# Worst-case supply noise of a package resonance

## Problem

The supply rail of a memory package has the nominal voltage $V_{dd}$ = 1.1 V and must stay within ±3 % of it at the die. Seen from the die, the rail impedance has one resonance, at $f_0$ = 200 MHz, with the peak value $R_p$ = 30 mΩ.

Model of the rail: an ideal voltage source feeds the die node through an inductance $L$ in parallel with the resistance $R_p$, and a capacitance $C$ connects the die node to ground. All three elements are constant. The quality factor has the assumed value $Q$ = 5. All numerical results belong to this model.

The load is an ideal current source. Its current $i(t)$ may follow any waveform between $i_{\min}$ = 0.5 A and $i_{\max}$ = 2.5 A, instantaneous edges included.

- **(a)** Find $L$ and $C$. Does the rail meet its target impedance?
- **(b)** Derive the worst-case peak-to-peak noise of a general linear supply.
- **(c)** Evaluate it for this resonance and find its limit at high $Q$.
- **(d)** Find a load waveform that reaches the worst case. After how many of its edges does the rail leave the allowed band?
- **(e)** Obtain the high-$Q$ limit again from the spectrum of that waveform.
- **(f)** Find changes of load or rail that bring the worst case within the budget.

## Solution

### Conventions

The noise is the droop $v=V_{dd}-V_{\text{die}}$, so $v>0$ means a die voltage below nominal. Phasors vary as $e^{j\omega t}$, and $p$ is the Laplace variable.

The impedance $Z(p)$ is the Laplace transform of the impulse response $z(t)$, which has the unit Ω/s. The step response $s(t)=\int_0^t z(\tau)\,d\tau$ has the unit Ω.

From the data:

- Current range: $I=i_{\max}-i_{\min}$ = 2 A.
- Mid-range current: $i_m=(i_{\max}+i_{\min})/2$ = 1.50 A.
- Peak-to-peak budget: $V_B$ = 2 × 3 % × 1.1 V = 66 mV.

Unit relations: mΩ·A = mV, mΩ·ns = pH, ns/mΩ = µF.

### (a) Circuit and target impedance

With $i_L$ the inductor current, Kirchhoff's laws give

$$C\frac{dv}{dt}+\frac{v}{R_p}+i_L=i,\qquad L\frac{di_L}{dt}=v .$$

The load therefore sees the three elements in parallel:

$$Z(p)=\frac{1}{pC+1/R_p+1/(pL)}=\frac{p/C}{p^2+2\alpha p+\omega_0^2}. \tag{1}$$

The parameters are

$$\omega_0=2\pi f_0=\frac{1}{\sqrt{LC}},\qquad Z_0=\sqrt{\frac{L}{C}},\qquad Q=\frac{R_p}{Z_0},\qquad \alpha=\frac{1}{2R_pC}=\frac{\omega_0}{2Q}.$$

On the frequency axis,

$$Z(j\omega)=\frac{R_p}{1+jQ\,(\omega/\omega_0-\omega_0/\omega)}. \tag{2}$$

The magnitude peaks at $\omega_0$ with the value $R_p$. Since $Z(0)=0$, a constant load causes no droop.

Numbers:

- $\omega_0$ = 2π × 200 MHz = 1.257 ns⁻¹.
- $Z_0=R_p/Q$ = 30 mΩ / 5 = 6 mΩ.
- $L=Z_0/\omega_0$ = 6 mΩ / 1.257 ns⁻¹ = 4.77 pH.
- $C=1/(\omega_0Z_0)$ = 1/(1.257 ns⁻¹ × 6 mΩ) = 133 nF.

A sinusoidal load that fills the range, $i=i_m+(I/2)\sin\omega t$, produces the steady peak-to-peak noise $|Z(j\omega)|\,I$. Define the target impedance as $Z_T=V_B/I$. The target-impedance test demands $|Z(j\omega)|\le Z_T$ at every frequency, which keeps the steady noise of every such sinusoid within the budget.

Here $Z_T$ = 66 mV / 2 A = 33 mΩ, which is larger than $R_p$. **The rail passes the test.** The corresponding noise estimate is

$V_{\text{est}}=R_pI$ = 30 mΩ × 2 A = 60 mV.

### (b) Worst case for a linear supply

Premises: the supply is linear, time-invariant and causal, and $z(t)$ is absolutely integrable. Write

$$\|z\|_1=\int_0^\infty|z(\tau)|\,d\tau ,$$

a quantity with the unit Ω.

Split the load as $i=i_m+\Delta i$, with $|\Delta i|\le I/2$. The droop is the convolution

$$v(t)=i_mZ(0)+\int_0^\infty z(\tau)\,\Delta i(t-\tau)\,d\tau .$$

**Upper bound.** The integrand is at most $|z(\tau)|\,I/2$ in magnitude, so

$$|v(t)-i_mZ(0)|\le\frac{I}{2}\,\|z\|_1 . \tag{3}$$

**Attainment.** Fix an observation time $t^*$ and choose the load history

$$\Delta i(t^*-\tau)=\pm\frac{I}{2}\,\operatorname{sgn}z(\tau). \tag{4}$$

This load stays in the allowed range. It makes the integrand equal to $\pm|z(\tau)|\,I/2$ for every $\tau$. The upper sign gives the largest $v(t^*)$ permitted by (3), the lower sign the smallest.

**Both extremes in one waveform.** Apply the last stretch of length $T$ of one history, then the same stretch of the other. Each extreme is missed by at most $I\int_T^\infty|z|\,d\tau$, which tends to zero as $T\to\infty$. The least upper bound of the peak-to-peak noise is therefore

$$\boxed{V_{pp}=I\int_0^\infty|z(t)|\,dt} \tag{5}$$

**Comparison with the estimate.** At any frequency,

$$|Z(j\omega)|=\left|\int_0^\infty z(t)\,e^{-j\omega t}\,dt\right|\le\|z\|_1 .$$

Hence $V_{pp}\ge I\max_\omega|Z(j\omega)|$: the target-impedance estimate is a lower bound on the worst case. If $z$ keeps one sign, then $\|z\|_1=|Z(0)|$ and the two coincide.

### (c) One parallel resonance

Take $Q>1/2$, so that the poles of (1) are complex. Define

$$\omega_d=\sqrt{\omega_0^2-\alpha^2},\qquad \delta=\frac{\alpha}{\omega_d}=\frac{1}{\sqrt{4Q^2-1}},\qquad \theta=\frac{\pi}{2}-\arctan\delta .$$

Then $\sin\theta=\omega_d/\omega_0$ and $\cos\theta=\alpha/\omega_0$.

**Responses.** The step response is the inverse transform of $Z(p)/p=(1/C)/[(p+\alpha)^2+\omega_d^2]$:

$$s(t)=\frac{e^{-\alpha t}\sin\omega_dt}{C\omega_d}. \tag{6}$$

Its derivative is the impulse response:

$$z(t)=\frac{e^{-\alpha t}}{C}\,(\cos\omega_dt-\delta\sin\omega_dt)=\frac{\omega_0}{C\omega_d}\,e^{-\alpha t}\sin(\theta-\omega_dt).$$

**Extrema of the step response.** The sign of $z$ changes at the equally spaced times

$$t_k=t_0+kT_h,\qquad t_0=\frac{\theta}{\omega_d},\qquad T_h=\frac{\pi}{\omega_d},\qquad k=0,1,2,\dots$$

By (6), a shift of one half period reverses and shrinks the step response:

$$s(t+T_h)=-q\,s(t),\qquad q=e^{-\pi\delta}. \tag{7}$$

The first maximum is

$$s_0=s(t_0)=\frac{e^{-\delta\theta}\sin\theta}{C\omega_d}=Z_0\,e^{-\delta\theta},$$

and the later extrema are $s(t_k)=(-q)^ks_0$.

**The integral.** Between two sign changes of $z$, the integral of $|z|$ is the magnitude of the change in $s$. The interval from $0$ to $t_0$ contributes $s_0$. The interval from $t_k$ to $t_{k+1}$ contributes $s_0q^k(1+q)$. Sum the geometric series:

$$\|z\|_1=s_0+s_0\,\frac{1+q}{1-q}=\frac{2s_0}{1-q}. \tag{8}$$

Insert $Z_0=R_p/Q$, the definition of $\theta$, and $1-q=2e^{-\pi\delta/2}\sinh(\pi\delta/2)$:

$$\boxed{V_{pp}=K\,R_pI,\qquad K=\frac{\exp(\delta\arctan\delta)}{Q\,\sinh(\pi\delta/2)}} \tag{9}$$

The factor $K$ is the ratio of the worst case to the estimate. It is a function of $Q$ and does not contain $f_0$.

**High-$Q$ limit.** With $1/Q=2\delta/\sqrt{1+\delta^2}$,

$$K=\frac{4}{\pi}\cdot\frac{1}{\sqrt{1+\delta^2}}\cdot e^{\delta\arctan\delta}\cdot\frac{\pi\delta/2}{\sinh(\pi\delta/2)} .$$

The last three factors are even in $\delta$. To second order they are $1-\delta^2/2$, $1+\delta^2$ and $1-\pi^2\delta^2/24$. Multiply them and use $\delta^2=1/(4Q^2)+O(Q^{-4})$:

$$K=\frac{4}{\pi}\left[1+\frac{12-\pi^2}{96\,Q^2}+O(Q^{-4})\right]. \tag{10}$$

At fixed $R_p$, therefore,

$$V_{pp}\to\frac{4}{\pi}\,R_pI\qquad(Q\to\infty).$$

**Numbers.**

- $\delta$ = 0.1005, $\theta$ = 1.471 rad, $q$ = 0.7292.
- $\omega_d$ = 1.250 ns⁻¹, $t_0$ = 1.18 ns, $T_h$ = 2.51 ns.
- $s_0$ = 6 mΩ × exp(−0.1478) = 5.176 mΩ.
- $\|z\|_1$ = 2 × 5.176 mΩ / 0.2708 = 38.23 mΩ.
- $V_{pp}$ = 2 A × 38.23 mΩ = **76.5 mV**.

The worst case lies 27.4 % above the estimate of 60 mV. **It exceeds the budget by 10.5 mV**, although the rail passed the test in (a). Because $Z(0)=0$, the extremes in (3) are symmetric about the nominal voltage: ±38.2 mV, against the allowed ±33 mV.

The dependence on the assumed $Q$, at the same $R_p$ and $I$:

| $Q$ | $K$ from (9) | $K$ from (10) | $V_{pp}$ (mV) |
|---|---|---|---|
| 1 | 1.3054 | 1.3015 | 78.32 |
| 2 | 1.2805 | 1.2803 | 76.83 |
| 5 | 1.2744 | 1.2744 | 76.46 |
| 10 | 1.2735 | 1.2735 | 76.41 |
| ∞ | 1.2732 | 1.2732 | 76.39 |

Every row exceeds the budget. The finite-$Q$ entries approach the limit from above.

The quality factor $Q$ is varied in the figure at fixed $R_p$ = 30 mΩ and $I$ = 2 A: the worst case (9) levels off at 76.4 mV, above the budget of 66 mV, while the estimate $R_pI$ stays below the budget. One rising and one falling edge, far enough apart for the ringing to die out, give only $2Is_0$ peak to peak, which falls toward zero as $Q$ grows. By (8), the two curves differ by the factor $1/(1-q)$, which grows as the ringing decays more slowly.

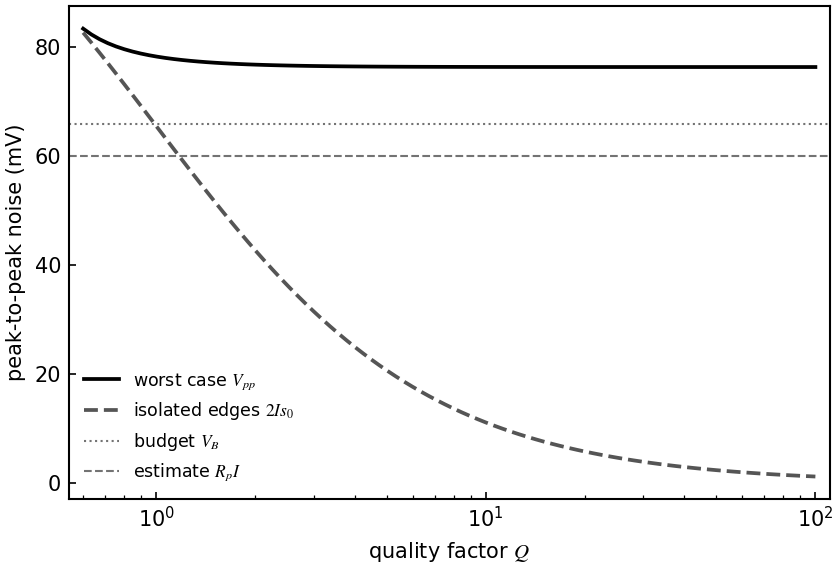

### (d) The waveform that reaches the bound

The sign changes of $z$ are spaced by $T_h$. The history (4) is therefore a square wave between $i_{\min}$ and $i_{\max}$, observed a time $t_0$ after an edge. Its frequency is $f_d=\omega_d/2\pi$ = 199.0 MHz.

**Build-up.** Let the load rest at $i_{\min}$ for $t<0$, so that $v=0$. Let it switch up at $t=0$ and reverse after every further $T_h$. At a time $u$ after the $N$-th edge, with $0\le u\le T_h$, superposition of steps and (7) give

$$v=I\sum_{k=0}^{N-1}(-1)^{N-1-k}\,s(u+kT_h)=(-1)^{N-1}\,I\,s(u)\,\frac{1-q^N}{1-q}.$$

The alternation of the edges cancels the alternation of the ringing, so all $N$ terms have the same sign. On this interval $s(u)\ge0$, with its maximum $s_0$ at $u=t_0$. By (8), the peak excursion after edge $N$ is

$$|v|_N=\frac{V_{pp}}{2}\,(1-q^N). \tag{11}$$

Odd $N$ gives a droop and even $N$ an overshoot. As $N\to\infty$ both tend to $V_{pp}/2$, so the steady square wave attains (5).

| Edge $N$ | Excursion | Magnitude (mV) | Die voltage (V) |
|---|---|---|---|
| 1 | droop | 10.4 | 1.0896 |
| 2 | overshoot | 17.9 | 1.1179 |
| 3 | droop | 23.4 | 1.0766 |
| 4 | overshoot | 27.4 | 1.1274 |
| 5 | droop | 30.3 | 1.0697 |
| 6 | overshoot | 32.5 | 1.1325 |
| 7 | droop | 34.0 | 1.0660 |

The allowed band runs from 1.0670 V to 1.1330 V. A single full-range step, the first row, stays inside it.

**First violation.** By (11), the rail leaves the band when $|v|_N>V_B/2$, that is, for

$$N>\frac{\ln(1-V_B/V_{pp})}{\ln q}.$$

The right side equals 6.30. The first violation follows **edge 7**. Its peak occurs at $t=(N-1)T_h+t_0$ = 16.3 ns.

### (e) The factor $4/\pi$ from the spectrum

With a rising edge at $t=0$, the steady square wave has the Fourier series

$$\Delta i(t)=\frac{2I}{\pi}\sum_{n\ \text{odd}}\frac{\sin n\omega_dt}{n}.$$

**Fundamental.** Its peak-to-peak value is $4I/\pi$ = 2.55 A, which is larger than the range of 2 A that the whole waveform occupies.

Put $b=\omega_d/\omega_0=\sqrt{1-1/(4Q^2)}$. Then $Q(b-1/b)=-\delta/2$, and (2) gives the peak-to-peak noise of the fundamental:

$$V_1=\frac{4}{\pi}\,\frac{R_pI}{\sqrt{1+\delta^2/4}}.$$

Here $V_1$ = 76.30 mV, compared with the full $V_{pp}$ = 76.46 mV.

**Harmonics.** For $Q\ge1$ we have $b\ge\sqrt3/2$, so $nb-1/(nb)>n/2$ for $n\ge3$. Equation (2) then gives $|Z(jn\omega_d)|<2R_p/(Qn)$. Add the peak-to-peak values of all harmonics, using $\sum_{n\ \text{odd}}n^{-2}=\pi^2/8$:

$$|V_{pp}-V_1|<\frac{8R_pI}{\pi Q}\left(\frac{\pi^2}{8}-1\right).$$

This bound vanishes as $Q\to\infty$, while $V_1\to(4/\pi)R_pI$. In the limit the resonance responds to the fundamental alone, and $4/\pi$ is the ratio of that fundamental to the largest sinusoid that fits in the current range.

### (f) Meeting the budget

By (9), the condition $V_{pp}\le V_B$ reads

$$R_p\le\frac{Z_T}{K},\qquad \frac{Z_T}{K}\to\frac{\pi}{4}\,Z_T\quad(Q\to\infty). \tag{12}$$

It holds for the single parallel resonance (1) with $Q>1/2$ and a load that is free within its range.

**Narrow the load range.** With the rail unchanged, the range must satisfy $I\le V_B/\|z\|_1$ = 66 mV / 38.23 mΩ = 1.73 A.

**Scale the impedance at fixed $f_0$ and $Q$.** The factor $K$ is unchanged, so (12) requires $R_p\le$ 33 mΩ / 1.274 = 25.9 mΩ. At this limit $L$ = 4.12 pH and $C$ = 154 nF.

**Add damping at fixed $L$ and $C$.** A resistor $R_x$ across $L$ lowers the peak to $R'=R_pR_x/(R_p+R_x)$ and the quality factor to $Q'=R'/Z_0$. The worst case equals the budget when $K(Q')\,R'I=V_B$. The numerical root is $R'$ = 25.9 mΩ, with $Q'$ = 4.31. It requires $R_x=(1/R'-1/R_p)^{-1}$ = 189 mΩ.

**Test of added capacitance at fixed $L$ and $R_p$.** Four times the capacitance halves $Z_0$ and doubles $Q$. The droop $Is_0$ after a single step falls from 10.4 mV to 5.56 mV. The ringing also decays less per half period: $q$ rises from 0.729 to 0.854. In (8) the smaller $1-q$ offsets the smaller $s_0$, and the worst case becomes 76.4 mV, which still exceeds the budget of 66 mV.